\section*{Isotropic scaling of the reset pulse in a phase-change cell}

A phase-change cell is reset by a current pulse that heats part of it to the melting temperature $T_m$. Multiply every length of the cell by the same factor $s$, so that $s<1$ means shrinking, and keep the materials. How do the reset voltage $V$, current $I$, power $P$ and energy $E$ change? The answer depends on where the temperature drops: inside the cell, or across its thermal boundary resistance. At each \emph{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises}

\begin{enumerate}
\item The cell is a body with two electrode contacts. The rest of its surface passes neither heat nor charge. The electrodes are heat sinks at the fixed temperature $T_0$, which is also the initial temperature of the cell.
\item The electrical conductivity $\sigma=1/\rho$, thermal conductivity $k$ and heat capacity per volume $C$ may depend on temperature, but not on size or electric field.
\item Joule heating is the sole heat source. The contacts have no electrical resistance, and thermoelectric effects are left out.
\item Reset is reached when the hottest point attains $T_m$. Latent heat is left out.
\item For a given voltage pulse the equations below have one solution.
\end{enumerate}

With electric potential $\phi$, charge conservation and the heat balance read
\begin{equation}
\nabla\cdot(\sigma\nabla\phi)=0,
\label{eq:charge}
\end{equation}
\begin{equation}
C\,\frac{\partial T}{\partial t}=\nabla\cdot(k\nabla T)+\sigma|\nabla\phi|^2 .
\label{eq:heat}
\end{equation}
One contact has $\phi=0$, the other $\phi=V(t)$. A thermal boundary conductance $G$ per unit area links the cell to each electrode:
\begin{equation}
-k\,\mathbf n\cdot\nabla T=G\,(T-T_0),
\label{eq:robin}
\end{equation}
where $\mathbf n$ points out of the cell. The boundary resistance for unit area is $1/G$. Without it, $G\to\infty$ and the condition becomes $T=T_0$ at the contacts.

\subsection*{2. No boundary resistance}

Suppose $T_1(\mathbf r,t)$ and $\phi_1(\mathbf r,t)$ solve the problem for the reference cell, $s=1$. We look for the solution in the scaled cell.

\paragraph{Predict.} If the scaled cell is to show the same temperatures at corresponding points, by what factor must time be stretched?

\medskip
Two space derivatives stand against one time derivative in (\ref{eq:heat}), which suggests $s^2$. Try
\begin{equation}
T_s(\mathbf r,t)=T_1\!\left(\frac{\mathbf r}{s},\frac{t}{s^2}\right),\qquad
\phi_s(\mathbf r,t)=\phi_1\!\left(\frac{\mathbf r}{s},\frac{t}{s^2}\right).
\label{eq:map}
\end{equation}
By the chain rule each gradient supplies $1/s$ and the time derivative supplies $1/s^2$. Both terms on the right of (\ref{eq:heat}) contain two gradients, so all three terms acquire the common factor $1/s^2$. Equation (\ref{eq:charge}) acquires the same factor. The material functions are unchanged because corresponding points have equal temperatures. The conditions $T=T_0$ at the contacts and zero flux elsewhere also survive. Hence (\ref{eq:map}) is the solution in the scaled cell, driven by
\begin{equation}
V_s(t)=V_1(t/s^2).
\end{equation}
The voltage keeps its height, while the pulse duration changes by $s^2$.

\paragraph{Predict.} The current density changes by $1/s$. What happens to the current?

\medskip
Current is the flux of $\sigma\nabla\phi$ through a contact. The gradient contributes $s^{-1}$ and the area $s^2$. Therefore
\begin{equation}
I_s(t)=s\,I_1(t/s^2),\qquad P_s(t)=V_sI_s=s\,P_1(t/s^2).
\end{equation}
Integration over the pulse, with $t=s^2t'$, gives
\begin{equation}
E_s=\int P_s(t)\,dt=s\cdot s^2\int P_1(t')\,dt'=s^3E_1 .
\end{equation}
The hottest point reaches $T_m$ in one cell exactly when it does so in the other. The lowest pulse height that resets the cell therefore obeys the same map, and
\begin{equation}
V\propto s^0,\quad I\propto s,\quad P\propto s,\quad t_p\propto s^2,\quad E\propto s^3 .
\label{eq:diff}
\end{equation}
Here $t_p$ is the pulse duration. The cubic energy law includes the shortening of the pulse; it is not a law for pulses of fixed duration.

\subsection*{3. What boundary resistance changes}

\paragraph{Predict.} Insert (\ref{eq:map}) into the boundary condition (\ref{eq:robin}) at finite, fixed $G$. Does it survive?

\medskip
The left side contains one gradient and changes by $1/s$. The right side does not change. The map would need a conductance $G/s$, but the interface keeps its $G$. The relevant dimensionless number is the Biot number $Ga/k$, with $a$ a length of the cell. It is proportional to $s$, so shrinking moves the cell towards boundary-dominated heat flow.

Now take the limit in which the boundary resistance dominates. By this we mean that temperature differences inside the cell vanish compared with the jump at the contacts. The cell then has one temperature rise $\theta(t)=T(t)-T_0$. Let its volume be $\mathcal V$ and its total contact area $A_c$, and let it consist of one material. Integrating (\ref{eq:heat}) over the volume gives
\begin{equation}
C\mathcal V\,\frac{d\theta}{dt}=P-GA_c\,\theta .
\label{eq:lump}
\end{equation}

\paragraph{Predict.} Volume scales as $s^3$ and contact area as $s^2$. Which power and which time scale reproduce the same temperature history?

\medskip
Put $\theta_s(t)=\theta_1(t/s)$. The left side changes by $s^3/s=s^2$, as does the heat loss. Equation (\ref{eq:lump}) is satisfied if
\begin{equation}
P_s(t)=s^2P_1(t/s).
\end{equation}
At uniform temperature the electrical resistance is a resistivity times a length divided by an area, so $R_s=R_1/s$ at equal temperature. From $P=I^2R=V^2/R$,
\begin{equation}
I=\sqrt{P/R}\propto\sqrt{s^2\,s}=s^{3/2},\qquad
V=\sqrt{PR}\propto\sqrt{s^2/s}=s^{1/2}.
\end{equation}
The pulse duration now scales as $s$, and the energy as $s^2\cdot s$. The boundary-dominated laws are
\begin{equation}
V\propto s^{1/2},\quad I\propto s^{3/2},\quad P\propto s^2,\quad t_p\propto s,\quad E\propto s^3 .
\label{eq:bound}
\end{equation}
The energy exponent is the same in both limits, although power and duration share it differently.

\subsection*{4. A wire that connects the limits}

A nanowire of length $L$, diameter $d$ and cross-section $A=\pi d^2/4$ lies between two electrodes, with a thermally insulated side wall. In this section $\rho$, $k$, $C$ and $G$ are constants, including above $T_m$. Let $x$ run from $-L/2$ to $L/2$ and let $j=I/A$. A constant current produces the steady rise $\theta_\infty(x)$, with
\begin{equation}
k\,\theta_\infty''=-\rho j^2 .
\end{equation}

\paragraph{Predict.} How much heat leaves through each end, and what temperature jump does it need?

\medskip
By symmetry half of the Joule heat leaves through each end, which is $\rho j^2L/2$ per unit area. The jump there is $\rho j^2L/(2G)$. Integrating twice from the centre, where the slope is zero, gives
\begin{equation}
\theta_\infty(x)=\frac{\rho j^2L}{2G}+\frac{\rho j^2}{2k}\left(\frac{L^2}{4}-x^2\right).
\label{eq:profile}
\end{equation}
The largest rise, at $x=0$, is
\begin{equation}
\Theta=\rho j^2\left(\frac{L^2}{8k}+\frac{L}{2G}\right)
=\frac{\rho j^2L^2}{8k}(1+\beta),\qquad \beta=\frac{4k}{GL}.
\label{eq:peak}
\end{equation}
The first term in the bracket is the drop inside the wire, the second the jump at its ends. Their ratio shows that $\beta\to\infty$ is indeed the limit of uniform temperature.

Since $V=\rho jL$, $I=VA/(\rho L)$ and $P=VI$, solving (\ref{eq:peak}) for $j$ yields
\begin{equation}
V=\sqrt{\frac{8\rho k\Theta}{1+\beta}},\qquad
I=\frac{A}{\rho L}\sqrt{\frac{8\rho k\Theta}{1+\beta}},\qquad
P=\frac{8kA\Theta}{L(1+\beta)} .
\label{eq:wire}
\end{equation}

\paragraph{Predict.} Replace $L$ by $sL$ and $d$ by $sd$ at fixed $\Theta$. Where does $s$ enter the voltage?

\medskip
It enters through $\beta$ alone, which becomes $\beta/s$ when $\beta$ denotes the reference value. Thus
\begin{equation}
\frac{V_s}{V_1}=\sqrt{\frac{1+\beta}{1+\beta/s}},\qquad
\frac{I_s}{I_1}=s\,\frac{V_s}{V_1},\qquad
\frac{P_s}{P_1}=s\left(\frac{V_s}{V_1}\right)^2 .
\label{eq:ratio}
\end{equation}
For $\beta\to0$ the voltage ratio is 1, which gives (\ref{eq:diff}). For $\beta\to\infty$ at fixed $s$ it is $s^{1/2}$, which gives (\ref{eq:bound}).

Between the limits there is no single power law, but a local exponent can be defined as a logarithmic derivative. Because $V_s^2\propto s/(s+\beta)$,
\begin{equation}
\frac{d\ln V_s}{d\ln s}=\frac b2,\qquad
\frac{d\ln I_s}{d\ln s}=1+\frac b2,\qquad
\frac{d\ln P_s}{d\ln s}=1+b,\qquad
b=\frac{\beta}{s+\beta}.
\label{eq:local}
\end{equation}
By (\ref{eq:peak}), $b$ is the fraction of the peak rise that drops at the boundary. It grows as $s$ falls.

\subsection*{5. Pulse duration and energy of the wire}

A finite pulse does not quite bring the centre to its steady rise $\Theta$. We therefore choose $\Theta$ above the required rise $\Theta_m=T_m-T_0$, by a margin that guarantees reset. Define the time in which the Joule heat would produce the rise $\Theta$ if no heat escaped:
\begin{equation}
\tau=\frac{C\Theta}{\rho j^2}=C\left(\frac{L^2}{8k}+\frac{L}{2G}\right).
\label{eq:tau}
\end{equation}

\paragraph{Predict.} After switching on the current, is the centre at time $t$ hotter or colder than $\Theta(1-e^{-t/\tau})$?

\medskip
Let $u=\theta_\infty-\theta$ be the rise still missing. It starts at $\theta_\infty$ and obeys $C\,\partial u/\partial t=k\,\partial^2u/\partial x^2$. Compare it with $w=\theta_\infty(x)e^{-t/\tau}$, which has the same initial values and satisfies the same linear end conditions. Substitution gives
\begin{equation}
C\frac{\partial w}{\partial t}-k\frac{\partial^2w}{\partial x^2}
=\rho j^2e^{-t/\tau}\left(1-\frac{\theta_\infty(x)}{\Theta}\right)\ge0 ,
\label{eq:compare}
\end{equation}
because $\theta_\infty\le\Theta$. The comparison principle for the heat equation then states $u\le w$. At the centre,
\begin{equation}
\theta(0,t)\ge\Theta\left(1-e^{-t/\tau}\right).
\end{equation}
The centre is at least as hot as the exponential estimate. A pulse of duration $t_p=N\tau$, with $N$ a fixed number, thus reaches $T_m$ if we set
\begin{equation}
\Theta=\frac{T_m-T_0}{1-e^{-N}} .
\label{eq:margin}
\end{equation}
This choice defines the reset drive of the wire. It is sufficient for reset, and $\Theta$ does not depend on $s$.

\paragraph{Predict.} Multiply power by duration. Which thermal parameters remain?

\medskip
With $P=\rho j^2AL$ and (\ref{eq:tau}),
\begin{equation}
E=PN\tau=N\,C\,AL\,\Theta .
\label{eq:energy}
\end{equation}
Both $k$ and $G$ have cancelled. Under the rule $t_p=N\tau$ the energy is proportional to the wire volume, hence to $s^3$, at every value of $\beta$. The duration itself passes from $s^2$ to $s$ as the second term of (\ref{eq:tau}) takes over.

\paragraph{Predict.} What if the shrunken wire keeps the reference pulse duration?

\medskip
Its $\tau$ is shorter, so the old duration still guarantees reset. The energy is then $P$ times a constant and follows the power: $E\propto s$ without boundary resistance and $E\propto s^2$ when it dominates.

\subsection*{6. Numerical illustration: a GeTe nanowire cell}

Consider a model of a GeTe nanowire cell with $L=200$ nm and $d=50$ nm at $T_0=300$ K. Length and diameter are scaled together by $s=0.25$, to 50 nm and 12.5 nm. The pulse rule uses $N=5$.

The material parameters are assumed, so the results belong to the model: $T_m=1000$ K, $\rho=0.5$ m$\Omega$\,cm, $k=3$ W\,m$^{-1}$\,K$^{-1}$, $C=1.5$ J\,cm$^{-3}$\,K$^{-1}$ and $G=50$ W\,mm$^{-2}$\,K$^{-1}$. For comparison, the ideal case has $G\to\infty$ and the same other parameters.

\paragraph{Step 1: target rise.} Equation (\ref{eq:margin}) gives $\Theta=704.7$ K, for a required rise of 700 K.

\paragraph{Step 2: weight of the boundary.} Equation (\ref{eq:peak}) gives $\beta=1.20$ for the reference wire and 4.80 for the scaled one. The boundary fraction $b$ rises from 0.545 to 0.828.

\paragraph{Predict.} Will the current fall by more or by less than the factor $s$?

\medskip
\paragraph{Step 3: evaluate.} Equations (\ref{eq:wire}), (\ref{eq:tau}) and (\ref{eq:energy}) give:

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{$G\to\infty$} & \multicolumn{2}{c}{finite $G$}\\
 & reference & scaled & reference & scaled\\
\hline
$V$ (V) & 0.291 & 0.291 & 0.196 & 0.121\\
$I$ ($\mu$A) & 571 & 143 & 385 & 59.3\\
$P$ ($\mu$W) & 166 & 41.5 & 75.5 & 7.16\\
$t_p$ (ns) & 12.5 & 0.781 & 27.5 & 4.53\\
$E$ (pJ) & 2.08 & 0.0324 & 2.08 & 0.0324\\
\hline
\end{tabular}
\end{center}

\paragraph{Step 4: read the exponents.} With finite $G$ the current ratio is 0.154, smaller than $s=0.25$: the current falls by more than the length does. The mean exponent $\ln(I_s/I_1)/\ln s$ is 1.35. It lies between the local values 1.27 and 1.41 that (\ref{eq:local}) gives for the two wires. The corresponding mean exponents are 0.350 for voltage and 1.70 for power. All three lie between the limits in (\ref{eq:diff}) and (\ref{eq:bound}).

The plot below shows the reset voltage of the wire against $s$, with length and diameter scaled together from $L=200$ nm and $d=50$ nm and with $\Theta$ and the material parameters held at the values above. For large $s$ the voltage approaches the constant value found without boundary resistance, and for small $s$ it approaches the boundary-dominated law $V\propto s^{1/2}$. The two limiting lines cross where $s$ equals the reference value $\beta=1.20$; there the voltage lies below them by a factor $\sqrt2$.

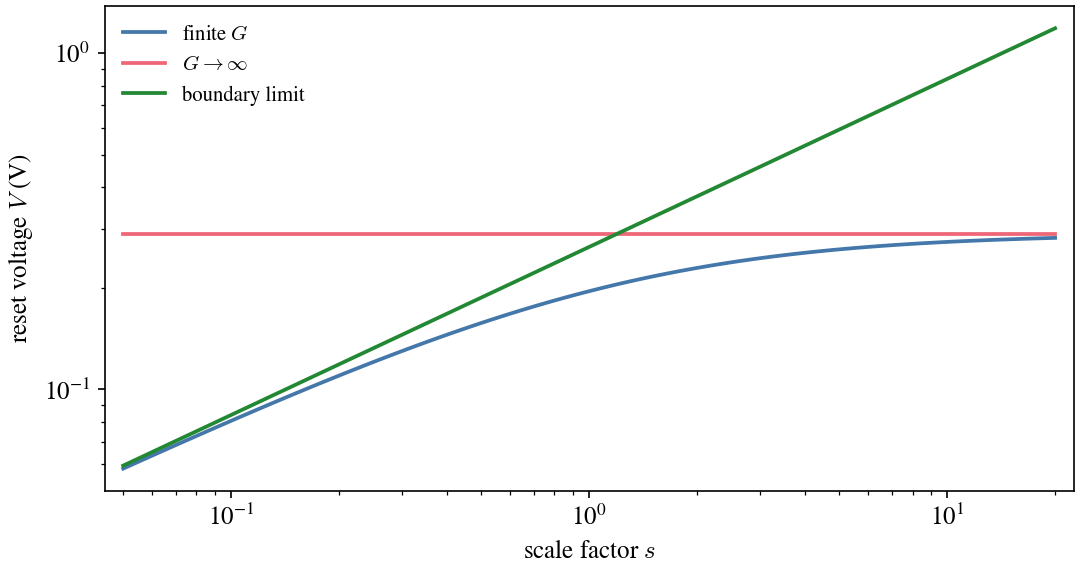

The energies agree between the two cases at each size, as (\ref{eq:energy}) requires. Boundary resistance lowers the power and lengthens the pulse by the same factor $1+\beta$. Scaling multiplies the energy by $s^3=0.0156$ in both cases.